\section*{Inverse problem: range exponent of a long-range magnet}

\subsection*{Model and conventions}
Ferromagnet on an infinite square lattice, $d=2$, spins $s_i=\pm1$, couplings
\begin{equation}
J(r)\propto r^{-d-\sigma},\qquad 0<\sigma<2 .
\end{equation}
Lengths are in units of the lattice constant. Field $h=H/kT$, reduced temperature $t=(T-T_c)/T_c$. $G$ is the connected spin correlation, and $S(q)=kT\chi(q)$ is its Fourier transform.

Premises:
\begin{itemize}
\item scaling, with $\xi\propto t^{-\nu}$ for $t>0$, $h=0$;
\item $\eta=2-\sigma$;
\item $d<2\sigma$ and hyperscaling;
\item $G\propto J$ at $r\gg\xi$.
\end{itemize}

\subsection*{Data}
The values below are made for this exercise and rounded as simulation data are. $q_h$ is the half-width, $S(q_h)=S(0)/2$, with $S(q)$ decreasing in $q$.

\begin{center}
\begin{tabular}{ccc}
$t$ & $S(0)$ & $q_h$\\ \hline
0.002 & 1080 & 0.00360\\
0.004 & 484 & 0.00678\\
0.008 & 222 & 0.0131\\
0.016 & 101 & 0.0258\\
0.032 & 45.3 & 0.0497
\end{tabular}
\end{center}

Standard errors, rounding included: $e_S=1\%$ on each $S(0)$, $e_q=2\%$ on each $q_h$, all independent. The value of $T_c$ used to form $t$ has a relative standard error $u_c=0.005\%$, independent of the rest.

\textbf{Task.} Infer $\sigma$ and $\nu$, then $\eta$, $\gamma$, $\beta$ and $\delta$, with errors.

\subsection*{Step 1: from correlations to the Fisher relation}
Scaling form for $r\gg1$:
\begin{equation}
G(r,t)=r^{-(d-2+\eta)}\,g(r/\xi).
\end{equation}
Substitute $\mathbf r=\xi\mathbf x$ in the Fourier integral. The leading power for $\xi\gg1$ is
\begin{equation}
S(q)=\int d^dr\,e^{i\mathbf q\cdot\mathbf r}G
=\xi^{2-\eta}D(q\xi).
\end{equation}
At $q=0$ this is the fluctuation sum rule $kT\chi=\int d^dr\,G$. With $\chi\propto t^{-\gamma}$,
\begin{equation}
\gamma=\nu(2-\eta)=\nu\sigma .
\end{equation}

Convergence: $G\propto r^{-d-\sigma}$ at $r\gg\xi$ means $g(x)\propto x^{-2\sigma}$. The radial integrand at $q=0$ then goes as $x^{\sigma-1}$ at small $x$ and as $x^{-1-\sigma}$ at large $x$. Both ends converge, so $D(0)$ is finite.

Choice of length: the second moment $\int d^dr\,r^2G$ has the tail $\int dr\,r^{1-\sigma}$, which diverges for $\sigma<2$. It cannot define $\xi$. The half-width can: $D(q_h\xi)=D(0)/2$ fixes $q_h\xi$ to a constant. Set $\xi=1/q_h$. Then
\begin{equation}
q_h\propto t^{\nu},\qquad S(0)\propto t^{-\gamma},\qquad S(0)\propto q_h^{-\sigma}.
\end{equation}

\subsection*{Step 2: fit}
Let $y_i=\ln S_i(0)$ and $z_i=\ln q_{h,i}$, with $i=1,\dots,5$ down the table. Since $t$ doubles from row to row, $x_i=\ln t_i$ obeys
\begin{equation}
x_i-\bar x=(i-3)\ln2,\qquad \sum_i(x_i-\bar x)^2=10\ln^2 2 .
\end{equation}
Least-squares slopes with equal weights:
\begin{equation}
\gamma=-\frac{2(y_5-y_1)+(y_4-y_2)}{10\ln2},\qquad
\nu=\frac{2(z_5-z_1)+(z_4-z_2)}{10\ln2}.
\end{equation}
Numbers:
\begin{equation}
\gamma=1.141,\qquad \nu=0.950,\qquad
\sigma=\gamma/\nu=1.201.
\end{equation}

Check of the power laws: the squared residuals, divided by $e_S^2$ or $e_q^2$ and summed, give 1.5 for $S(0)$ and 1.4 for $q_h$. Five points less two fitted constants give an expectation of 3. Both sums lie below it.

Step 2 is plotted on logarithmic axes: the tabulated $S(0)$ and $\xi=1/q_h$ against $t$, with the fitted power laws for $\gamma=1.141$ and $\nu=0.950$. Both sets of points follow straight lines over the whole range of the data. The line for $S(0)$ is the steeper one, and the ratio of the two slopes is $\sigma$.

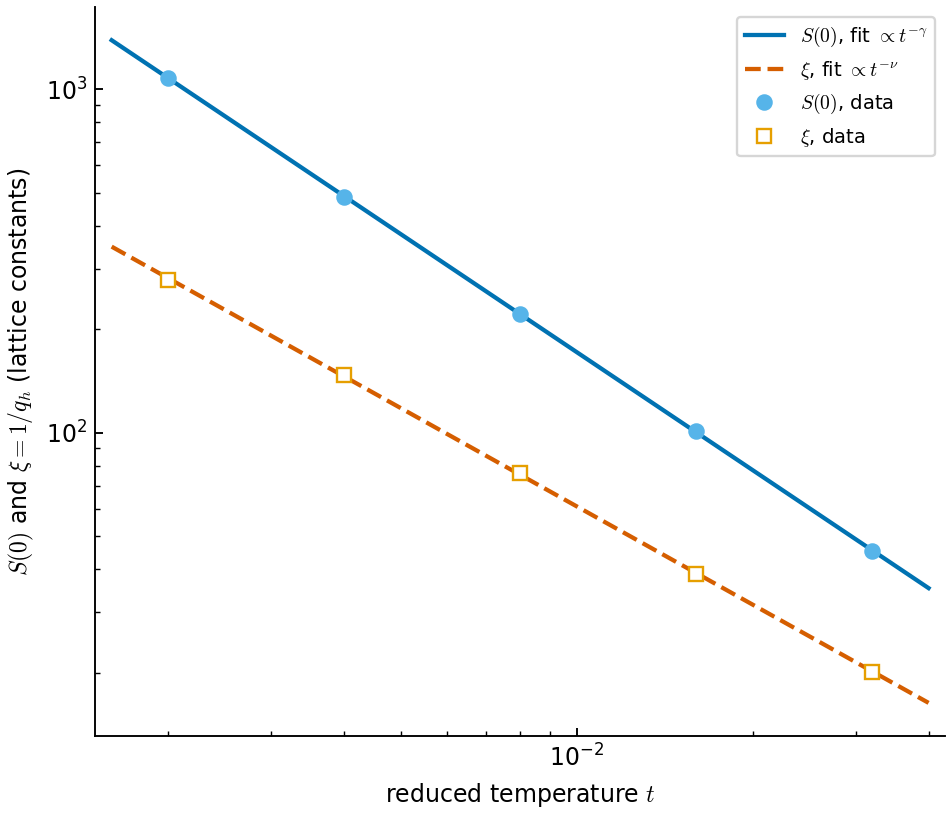

\subsection*{Step 3: random errors}
To first order, a relative error of $S(0)$ or $q_h$ is an absolute error of its logarithm. The slopes are linear in the logarithms, so
\begin{equation}
u_\gamma=\frac{e_S}{\sqrt{10}\,\ln2}=0.0046,\qquad
u_\nu=\frac{e_q}{\sqrt{10}\,\ln2}=0.0091.
\end{equation}
$\gamma$ and $\nu$ come from independent data. From $d\sigma=(d\gamma-\sigma\,d\nu)/\nu$,
\begin{equation}
u_\sigma=\frac{\sqrt{u_\gamma^2+\sigma^2u_\nu^2}}{\nu}
=\frac{\sqrt{e_S^2+\sigma^2e_q^2}}{\sqrt{10}\,\ln2\;\nu}=0.012.
\end{equation}
Here $\sigma e_q>e_S$: the widths contribute more to $u_\sigma$ than the susceptibilities do.

\subsection*{Step 4: error of $T_c$}
Let the true critical temperature be $T_c(1+\epsilon)$. A point labelled $t$ then has the true reduced temperature $(t-\epsilon)/(1+\epsilon)$. The constant denominator drops out of a slope. For exact power laws the fit returns $\nu\Lambda$ and $\gamma\Lambda$ with the same factor
\begin{equation}
\Lambda=\frac{1}{10\ln2}\left[2\ln\frac{t_5-\epsilon}{t_1-\epsilon}
+\ln\frac{t_4-\epsilon}{t_2-\epsilon}\right]
= 1+\frac{9\,\epsilon}{40\,t_1\ln2}+O(\epsilon^2).
\end{equation}
Consequences:
\begin{itemize}
\item $\Lambda$ cancels in $\sigma=\gamma/\nu$, so $T_c$ adds nothing to $u_\sigma$ at first order in the errors.
\item $\nu$ and $\gamma$ each acquire the relative error $\lambda=9u_c/(40\,t_1\ln2)=0.81\%$.
\end{itemize}
Added in quadrature, the total error of $\nu$ is $\sqrt{u_\nu^2+\lambda^2\nu^2}=0.012$, and that of $\gamma$ is $\sqrt{u_\gamma^2+\lambda^2\gamma^2}=0.010$.

\subsection*{Step 5: the remaining exponents}
Hyperscaling form of the singular free energy per site, in units of $kT$:
\begin{equation}
f_s=|t|^{d\nu}\,\Phi_\pm\!\left(h|t|^{-\nu y_h}\right).
\end{equation}
\begin{itemize}
\item Two $h$-derivatives at $h=0$, $t>0$ give $kT\chi\propto\xi^{2y_h-d}$. Comparison with $\xi^{2-\eta}$ gives $\eta=d+2-2y_h$, hence $y_h=(d+\sigma)/2$.
\item One derivative at $h\to0^+$, $t<0$ gives $m\propto|t|^{\nu(d-y_h)}$.
\item A finite limit $t\to0$ at fixed $h>0$ requires $f_s\propto h^{d/y_h}$, hence $m\propto h^{(d-y_h)/y_h}$.
\end{itemize}
Therefore
\begin{equation}
\beta=\frac{\nu(d-2+\eta)}{2}=\frac{d\nu-\gamma}{2},\qquad
\delta=\frac{d+2-\eta}{d-2+\eta}=\frac{d+\sigma}{d-\sigma}.
\end{equation}

Errors: $\sigma$ and $\nu$ are correlated, because $\nu$ enters $\sigma$. Write $\beta$ in the independent slopes instead. The factor $\Lambda$ multiplies $\beta$ as a whole, and $\delta$ depends on $\sigma$ alone:
\begin{equation}
u_\beta^2=\frac{d^2u_\nu^2+u_\gamma^2}{4}+\lambda^2\beta^2,\qquad
u_\delta=\frac{2d}{(d-\sigma)^2}\,u_\sigma .
\end{equation}
The relative error of $\delta$ is that of $\sigma$ times $2d\sigma/(d^2-\sigma^2)=1.88$.

\subsection*{Answer}
\begin{center}
\begin{tabular}{lcc}
quantity & value & standard error\\ \hline
$\sigma$ & 1.201 & 0.012\\
$\nu$ & 0.950 & 0.012\\
$\eta=2-\sigma$ & 0.799 & 0.012\\
$\gamma$ & 1.141 & 0.010\\
$\beta$ & 0.380 & 0.010\\
$\delta$ & 4.01 & 0.08
\end{tabular}
\end{center}

Check of the premise $d<2\sigma$: the fit gives $2\sigma-d=0.402$ with standard error $2u_\sigma=0.025$. The difference is positive by more than five standard errors, so the inferred $\sigma$ is consistent with the hyperscaling range assumed.